\section{Slope of the separatrix at the saddle of an SRAM cell with unequal nodes}

\subsection{Model, conventions and statement}

An SRAM cell with its access transistors off is described by the voltages $V_1$ and $V_2$ of its two storage nodes. Node $k$ has a constant capacitance $C_k>0$ to fixed potentials, and the model has no capacitance between the nodes. The inverter that drives node $k$ supplies a net current $I_k(V_1,V_2)$, counted positive into the node and taken to be twice continuously differentiable. The supply is constant and no noise source acts during the evolution, so a disturbance enters through the initial state. Charge balance gives
\begin{equation}
C_1\dot V_1=I_1(V_1,V_2),\qquad C_2\dot V_2=I_2(V_1,V_2),
\label{eq:sx-cell}
\end{equation}
where a dot denotes the time derivative. In a test cell, a probe capacitor $C_p$ between node 1 and ground is included in $C_1$. The equilibrium conditions $I_1=I_2=0$ contain no capacitance, so the probe leaves the equilibria in place.

Let $(V_1^*,V_2^*)$ be the metastable equilibrium, and put $v_k=V_k-V_k^*$ and $r=(v_1^2+v_2^2)^{1/2}$. The output conductances and transconductances at this point are
\begin{equation}
g_1=-\frac{\partial I_1}{\partial V_1},\quad
g_2=-\frac{\partial I_2}{\partial V_2},\quad
m_1=-\frac{\partial I_1}{\partial V_2},\quad
m_2=-\frac{\partial I_2}{\partial V_1}.
\label{eq:sx-def}
\end{equation}
By Taylor's theorem,
\begin{equation}
\begin{aligned}
C_1\dot v_1&=-g_1v_1-m_1v_2+R_1,\\
C_2\dot v_2&=-g_2v_2-m_2v_1+R_2,
\end{aligned}
\label{eq:sx-local}
\end{equation}
with $|R_k|\le Kr^2$ near the equilibrium for some constant $K$. We take both stages to be inverting and the loop to be regenerative:
\begin{equation}
g_1,g_2\ge 0,\qquad m_1,m_2>0,\qquad m_1m_2>g_1g_2 .
\label{eq:sx-premises}
\end{equation}

Let $N$ be the neighbourhood $C_1|v_1|+C_2|v_2|<q_0$, with $q_0$ a sufficiently small charge. The local separatrix $W$ is the set of states whose trajectories stay in $N$ and tend to the equilibrium as $t\to\infty$. The two outcomes of a disturbance are named after the open quadrant through which a trajectory leaves $N$: $\mathcal H$, where $v_1>0>v_2$ and node 1 goes high, and $\mathcal L$, where $v_1<0<v_2$ and node 1 goes low. Slopes are taken with $v_1$ as abscissa.

The result to be derived is that the slope $s=dv_2/dv_1$ of $W$ at the equilibrium is
\begin{equation}
s=-\frac{g_1+C_1\lambda_-}{m_1},
\label{eq:sx-result}
\end{equation}
where $\lambda_-$ is the negative eigenvalue of the linearised equations. In terms of the circuit parameters,
\begin{equation}
s=\frac{g_2C_1-g_1C_2+\sqrt{(g_1C_2-g_2C_1)^2+4m_1m_2C_1C_2}}{2m_1C_2}.
\label{eq:sx-explicit}
\end{equation}
Route A obtains it by solving the linearised equations in normal modes. Route B obtains it from inequalities for the nonlinear flow in the phase plane, without solving for the time dependence.

\subsection{Route A: normal modes}

With the remainders dropped, Eq.~\eqref{eq:sx-local} reads $\dot{\mathbf v}=A\mathbf v$, where $\mathbf v=(v_1,v_2)^{\mathsf T}$ and
\begin{equation}
A=-\begin{pmatrix}a_1&b_1\\ b_2&a_2\end{pmatrix},\qquad
a_k=\frac{g_k}{C_k},\qquad b_k=\frac{m_k}{C_k}.
\label{eq:sx-matrix}
\end{equation}
A nonzero solution proportional to $e^{\lambda t}$ exists when $\det(A-\lambda\mathbb 1)=0$, that is, when
\begin{equation}
(g_1+C_1\lambda)(g_2+C_2\lambda)=m_1m_2 .
\label{eq:sx-char}
\end{equation}
Define the mean and the half difference of the two relaxation rates, $\bar a=(a_1+a_2)/2$ and $\delta=(a_1-a_2)/2$. Dividing Eq.~\eqref{eq:sx-char} by $C_1C_2$ turns it into $(\lambda+\bar a)^2=\delta^2+b_1b_2$, with roots
\begin{equation}
\lambda_\pm=-\bar a\pm D,\qquad D=\sqrt{\delta^2+b_1b_2}.
\label{eq:sx-eigen}
\end{equation}
Since
\begin{equation}
D^2-\bar a^2=b_1b_2-a_1a_2=\frac{m_1m_2-g_1g_2}{C_1C_2}>0,
\label{eq:sx-saddle}
\end{equation}
$D$ is real and exceeds $|\bar a|$. Hence $\lambda_-<0<\lambda_+$, and the equilibrium is a hyperbolic saddle.

The first row of the eigenvector equation is $(g_1+C_1\lambda)v_1+m_1v_2=0$. Because $m_1\ne0$, a vanishing $v_1$ would force $v_2$ to vanish too, so each eigenvector can be normalised to $(1,s_\pm)^{\mathsf T}$. Then
\begin{equation}
s_-=-\frac{g_1+C_1\lambda_-}{m_1}=\frac{D-\delta}{b_1},\qquad
s_+=-\frac{g_1+C_1\lambda_+}{m_1}=-\frac{D+\delta}{b_1}.
\label{eq:sx-slopes}
\end{equation}
The second row, $m_2+(g_2+C_2\lambda_\pm)s_\pm=0$, is satisfied by virtue of Eq.~\eqref{eq:sx-char}. With $b_1$ and $b_2$ positive we have $D>|\delta|$, and therefore $s_->0>s_+$. The two nodes move in the same direction in the decaying mode and in opposite directions in the growing mode.

The eigenvectors are linearly independent, because $s_--s_+=2D/b_1\neq0$. The general solution is thus
\begin{equation}
\mathbf v(t)=c_-\begin{pmatrix}1\\ s_-\end{pmatrix}e^{\lambda_-t}
+c_+\begin{pmatrix}1\\ s_+\end{pmatrix}e^{\lambda_+t}.
\label{eq:sx-solution}
\end{equation}
At $t=0$ this gives $v_1(0)=c_-+c_+$ and $v_2(0)=s_-c_-+s_+c_+$, so that
\begin{equation}
c_+=\frac{b_1}{2D}\,[s_-v_1(0)-v_2(0)],\qquad
c_-=\frac{b_1}{2D}\,[v_2(0)-s_+v_1(0)].
\label{eq:sx-amplitudes}
\end{equation}
For $c_+>0$ the growing term carries the state into $\mathcal H$, and for $c_+<0$ it carries the state into $\mathcal L$. The solution tends to the saddle if and only if $c_+=0$. The separatrix of the linearised cell is therefore the line $v_2=s_-v_1$, and the offset from it obeys
\begin{equation}
s_-v_1(t)-v_2(t)=[s_-v_1(0)-v_2(0)]\,e^{\lambda_+t}.
\label{eq:sx-offset}
\end{equation}

To restore the remainders we use the stable manifold theorem. At a hyperbolic equilibrium of a twice continuously differentiable vector field, the states that stay in a sufficiently small neighbourhood and converge to the equilibrium form a twice continuously differentiable manifold. This manifold has the dimension of the decaying eigenspace of the linearisation and is tangent to it. Equation~\eqref{eq:sx-saddle} supplies hyperbolicity, and the decaying eigenspace is the line just found. Hence $W$ is a single curve,
\begin{equation}
v_2=s_-v_1+O(v_1^2),
\label{eq:sx-tangent}
\end{equation}
and $s=s_-$, which is Eq.~\eqref{eq:sx-result}. Multiplying the numerator and denominator of $(D-\delta)/b_1$ by $2C_1C_2$ gives Eq.~\eqref{eq:sx-explicit}.

\subsection{Route B: trapping regions and the polar angle}

This route starts again from Eq.~\eqref{eq:sx-local} and keeps the remainders throughout. One estimate is used repeatedly. A combination of $|v_1|$ and $|v_2|$ with positive coefficients is bounded below by a positive multiple of $r$. It therefore exceeds twice the magnitude of any given term of order $r^2$ everywhere in $N$ away from the origin, once $q_0$ is small enough.

\paragraph{Step 1: trajectories in $\mathcal H$ and $\mathcal L$ escape.}
On the half axis $v_2=0$, $v_1>0$ we have $C_2\dot v_2=-m_2v_1+R_2<0$. On the half axis $v_1=0$, $v_2<0$ we have $C_1\dot v_1=m_1|v_2|+R_1>0$. The flow crosses both edges of $\mathcal H$ inwards, so a trajectory in $\mathcal H$ remains there as long as it is in $N$.

Choose a positive number $\kappa$ with $\kappa m_2>g_1$ and $\kappa g_2<m_1$. Such a number exists because $g_1g_2<m_1m_2$. The weighted charge difference $Y=C_1v_1-\kappa C_2v_2$ is positive in $\mathcal H$, and there
\begin{equation}
\dot Y=(\kappa m_2-g_1)|v_1|+(m_1-\kappa g_2)|v_2|+R_1-\kappa R_2 .
\label{eq:sx-escape}
\end{equation}
Both coefficients are positive, so $\dot Y\ge k_1Y$ for some constant $k_1>0$. Since $Y$ is bounded in $N$, the trajectory leaves $N$ in a finite time. The substitution $\mathbf v\to-\mathbf v$ preserves the linear terms and the bound on the remainders, so the same conclusions hold for $\mathcal L$. Apart from the origin, $W$ thus lies in the open first and third quadrants. By the same substitution it suffices to treat the first.

\paragraph{Step 2: the first quadrant contains states that do not escape.}
For $v_1,v_2\ge0$ the total excess charge $Q=C_1v_1+C_2v_2$ obeys
\begin{equation}
\dot Q=-(g_1+m_2)v_1-(g_2+m_1)v_2+R_1+R_2\le-k_2Q
\label{eq:sx-decay}
\end{equation}
for some constant $k_2>0$. A trajectory cannot leave $N$ while it is in this quadrant. Either it reaches one of the two half axes and passes into $\mathcal H$ or $\mathcal L$, or it stays in the quadrant and tends to the origin.

Consider the closed segment $Q=q$ across the quadrant, with $0<q<q_0$. Its end on the $v_1$ axis passes into $\mathcal H$, and its end on the $v_2$ axis passes into $\mathcal L$. The points of the segment that pass into $\mathcal H$ form a relatively open set, because $\mathcal H$ is open and solutions depend continuously on their initial values. The same holds for $\mathcal L$, and by Step 1 no trajectory visits both quadrants before leaving $N$. A segment is connected and cannot be the union of two disjoint, nonempty open sets. Each such segment therefore contains a point of $W$, and $W$ has points arbitrarily close to the origin.

\paragraph{Step 3: these states have a limiting direction.}
Put $v_1=r\cos\theta$ and $v_2=r\sin\theta$, so that $r^2\dot\theta=v_1\dot v_2-v_2\dot v_1$. Inserting Eq.~\eqref{eq:sx-local} gives $\dot\theta=\Phi(\theta)+E$, where
\begin{equation}
\Phi(\theta)=\frac{m_1}{C_1}\sin^2\theta
+\left(\frac{g_1}{C_1}-\frac{g_2}{C_2}\right)\sin\theta\cos\theta
-\frac{m_2}{C_2}\cos^2\theta
\label{eq:sx-angle}
\end{equation}
and $|E|\le Kr\,(1/C_1+1/C_2)$. At the edges of the quadrant, $\Phi(0)=-m_2/C_2<0$ and $\Phi(\pi/2)=m_1/C_1>0$. Between them $\Phi=p(\tan\theta)\cos^2\theta/(C_1C_2)$, with
\begin{equation}
p(w)=m_1C_2w^2+(g_1C_2-g_2C_1)w-m_2C_1 .
\label{eq:sx-quadratic}
\end{equation}
The leading coefficient of $p$ is positive and its constant term is negative, so it has one positive and one negative root. Call the positive root $\tan\theta_s$, with $0<\theta_s<\pi/2$. Within the quadrant, $\Phi$ is negative below $\theta_s$ and positive above it.

Take any $\varepsilon>0$ smaller than both $\theta_s$ and $\pi/2-\theta_s$. On the part of $[0,\pi/2]$ where $|\theta-\theta_s|\ge\varepsilon$, the continuous function $|\Phi|$ has a positive minimum $\mu$. Choose $q_\varepsilon<q_0$ so that $|E|<\mu/2$ whenever $Q<q_\varepsilon$. By Eq.~\eqref{eq:sx-decay}, a trajectory that starts with $Q<q_\varepsilon$ keeps this property while it is in the quadrant. If it starts with $\theta\le\theta_s-\varepsilon$, then $\dot\theta<-\mu/2$, so it reaches the $v_1$ axis within a time $\pi/\mu$ and passes into $\mathcal H$. If it starts with $\theta\ge\theta_s+\varepsilon$, then $\dot\theta>\mu/2$, and it passes into $\mathcal L$ within the same time.

Every point of $W$ in the quadrant with $Q<q_\varepsilon$ thus lies within the angle $\varepsilon$ of $\theta_s$. Since $\varepsilon$ is arbitrary, $v_2/v_1$ tends to $\tan\theta_s$ as the origin is approached along $W$. The slope $s$ is therefore the positive root of $p$, and the quadratic formula gives Eq.~\eqref{eq:sx-explicit}.

\paragraph{Step 4: the rate of approach.}
Along a trajectory in $W$ we have $v_2/v_1\to s$ and $R_k/v_k\to0$. Equation~\eqref{eq:sx-local} then gives
\begin{equation}
\frac{\dot v_1}{v_1}\to-\frac{g_1+m_1s}{C_1},\qquad
\frac{\dot v_2}{v_2}\to-\frac{g_2+m_2/s}{C_2}.
\label{eq:sx-rates}
\end{equation}
The condition $p(s)=0$ states that these two negative limits are equal. Call their common value $\Lambda$. Then $g_1+C_1\Lambda=-m_1s$ and $g_2+C_2\Lambda=-m_2/s$, and the product of these relations is $(g_1+C_1\Lambda)(g_2+C_2\Lambda)=m_1m_2$. Thus $\Lambda$ is the negative root of the characteristic equation~\eqref{eq:sx-char}, and the first relation is Eq.~\eqref{eq:sx-result}.

\subsection{Small output conductances and the probed cell}

Equation~\eqref{eq:sx-explicit} factorises as
\begin{equation}
s=s_0\left(\sqrt{1+\eta^2}-\eta\right)=s_0\,e^{-\operatorname{arsinh}\eta},
\label{eq:sx-factor}
\end{equation}
where
\begin{equation}
s_0=\sqrt{\frac{C_1m_2}{C_2m_1}},\qquad
\eta=\frac{g_1C_2-g_2C_1}{2\sqrt{m_1m_2C_1C_2}}.
\label{eq:sx-limit}
\end{equation}
For $g_1=g_2=0$ the slope is $s_0$. The same value results whenever $g_1/C_1=g_2/C_2$. In general $|\ln(s/s_0)|=|\operatorname{arsinh}\eta|\le|\eta|$, so $|\eta|\ll1$ is the condition for dropping the output conductances from the slope.

The equation $p(s)=0$ can also be solved for the capacitance ratio $\rho=C_1/C_2$:
\begin{equation}
\rho=\frac{s\,(g_1+m_1s)}{m_2+g_2s},\qquad
\frac{d\rho}{ds}=\frac{g_1m_2+2m_1m_2s+m_1g_2s^2}{(m_2+g_2s)^2}>0 .
\label{eq:sx-ratio}
\end{equation}
The slope thus depends on the capacitances through their ratio and increases strictly with the probe capacitance on node 1.

Now take a test cell with matched inverters, $g_1=g_2=g>0$ and $m_1=m_2=m$, and with $C_2=C_0$ and $C_1=C_0+C_p$. Then $\rho=1+C_p/C_0$, and $\gamma=g/m$ lies between 0 and 1 by Eq.~\eqref{eq:sx-premises}. The slope is the positive root of $f(w)=w^2-\gamma(\rho-1)w-\rho$:
\begin{equation}
s=\frac{\gamma(\rho-1)}{2}+\sqrt{\frac{\gamma^2(\rho-1)^2}{4}+\rho}.
\label{eq:sx-probe}
\end{equation}
Without the probe $s=1$. With it, $f(\sqrt\rho)=-\gamma(\rho-1)\sqrt\rho<0$ and $f(\rho)=\rho(\rho-1)(1-\gamma)>0$, so
\begin{equation}
1<s_0=\sqrt\rho<s<\rho .
\label{eq:sx-bounds}
\end{equation}
Here $|\eta|=\gamma(\rho-1)/(2\sqrt\rho)$, which grows without bound with $\rho$ at fixed $\gamma$, and $s/\rho\to\gamma$ as $\rho\to\infty$. A small $g/m$ therefore does not by itself justify the square-root form for a large probe.

The bounds in Eq.~\eqref{eq:sx-bounds} confine the slope between $\sqrt\rho$ and $\rho$, and the figure shows them together with $s$ from Eq.~\eqref{eq:sx-probe} for matched inverters with an assumed $\gamma=0.20$. The slope stays close to the square-root form for a small probe and approaches $\gamma\rho$ for a large one. These two limiting forms cross at $\rho=1/\gamma^2=25$, where both fall short of $s$.

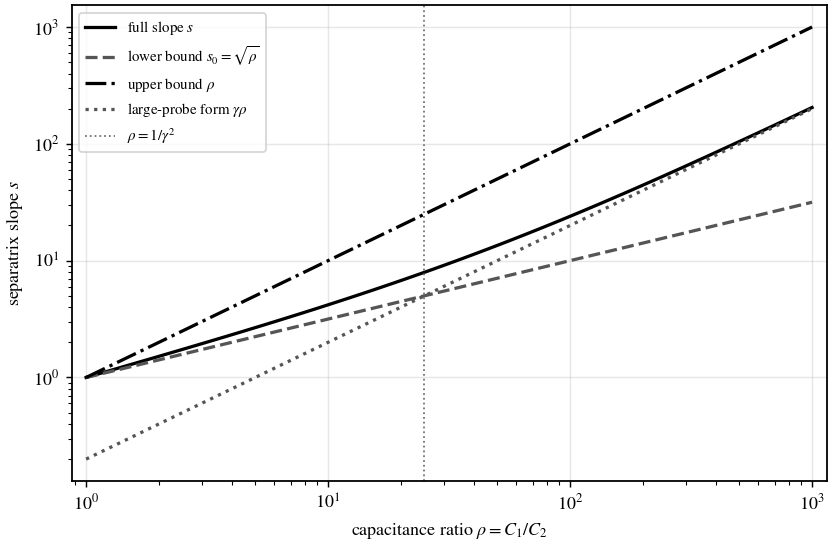

For two kinds of disturbance in the linearised cell with the probe attached, the bounds show which node has the greater weight in the offset from the separatrix. If both nodes are displaced by the same voltage $v_0$, the offset in Eq.~\eqref{eq:sx-offset} is $(s-1)v_0$. The probed node then goes high for $v_0>0$ and low for $v_0<0$. If instead charges $q_1$ and $q_2$ are deposited on a cell at the saddle, the offset is $(sq_1/\rho-q_2)/C_0$. Relative to the unprobed node, a voltage on the probed node thus has the weight $s>1$, whereas a charge has the weight $s/\rho<1$.

Table~\ref{tab:sx-probe} evaluates the formulas for a model cell with the assumed parameters $C_0=1$~fF, $m=100$~$\mu$A/V and $g=20$~$\mu$A/V. For $C_p=3$~fF, Route A gives $1/|\lambda_-|=15.9$~ps and hence $s=2.322$. The zero of Eq.~\eqref{eq:sx-angle} in Route B lies at $\theta_s=66.70$ degrees, with $\tan\theta_s=2.322$. The charge weight is $s/\rho=0.581$. The square-root form falls short of $s$ by 14\% for this probe and by 31\% for $C_p=15$~fF.

\begin{table}[ht]
\centering
\caption{Separatrix slope and time constants of the model cell, from Eqs.~\eqref{eq:sx-result}, \eqref{eq:sx-eigen} and \eqref{eq:sx-limit}.}
\label{tab:sx-probe}
\begin{tabular}{cccccc}
\hline
$C_p$ (fF) & $|\eta|$ & $s_0$ & $s$ & $1/|\lambda_-|$ (ps) & $1/\lambda_+$ (ps)\\
\hline
0 & 0 & 1.00 & 1.00 & 8.3 & 12.5\\
1 & 0.071 & 1.41 & 1.52 & 11.6 & 17.9\\
3 & 0.150 & 2.00 & 2.32 & 15.9 & 26.3\\
15 & 0.375 & 4.00 & 5.77 & 26.8 & 62.2\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes rest on Eq.~\eqref{eq:sx-cell}: two node voltages as the state, constant capacitances to fixed potentials, and smooth currents that depend on the instantaneous voltages and not explicitly on time. The probe is an ideal capacitor connected directly to node 1. The coefficients in Eq.~\eqref{eq:sx-def} are evaluated at the saddle. Neither route assumes matched inverters, equal capacitances or small output conductances. Both are local: they give the tangent of the separatrix at the saddle and classify outcomes by the way a trajectory leaves $N$.

\paragraph{Route A.}
The algebra leading to Eq.~\eqref{eq:sx-result} uses $m_1m_2>g_1g_2$, which makes the eigenvalues real and of opposite sign, and $m_1\ne0$, which makes the slope finite. It does not use the signs of $g_1$ and $g_2$. The positivity of $m_1$ and $m_2$ serves to place the decaying mode in the first and third quadrants and the growing mode in $\mathcal H$ and $\mathcal L$. The passage from the linearised to the nonlinear cell relies on the stable manifold theorem, which also establishes that $W$ is a single smooth curve. The explicit time dependence yields the growth rate $\lambda_+$ of an offset from the separatrix of the linearised cell.

\paragraph{Route B.}
This route uses neither a modal expansion nor the stable manifold theorem. It relies on uniqueness of solutions, their continuous dependence on initial values, and the connectedness of a segment. It needs the state space to be a plane, so that half axes bound the trapping regions and one angle describes a direction. It also uses the signs in Eq.~\eqref{eq:sx-premises}. Positive $m_1$ and $m_2$ make the flow enter $\mathcal H$ and $\mathcal L$ and give $p$ a single positive root. Together with $g_1,g_2\ge0$ they make the total excess charge decay in Eq.~\eqref{eq:sx-decay}.

The inequality $m_1m_2>g_1g_2$ enters Route B through the choice of $\kappa$ in Step 1, and the quadratic cannot replace it. For $m_1m_2<g_1g_2$, with the other signs unchanged, $p$ still has a positive root, but then $D<\bar a$, both eigenvalues are negative, and all nearby states converge to the equilibrium. Step 1 is what makes the direction $\theta_s$ a boundary between two outcomes. Steps 2 and 3 show that $W$ meets every small segment $Q=q$ and that all its points approach the saddle with the slope $s$, without assuming beforehand that $W$ is a curve.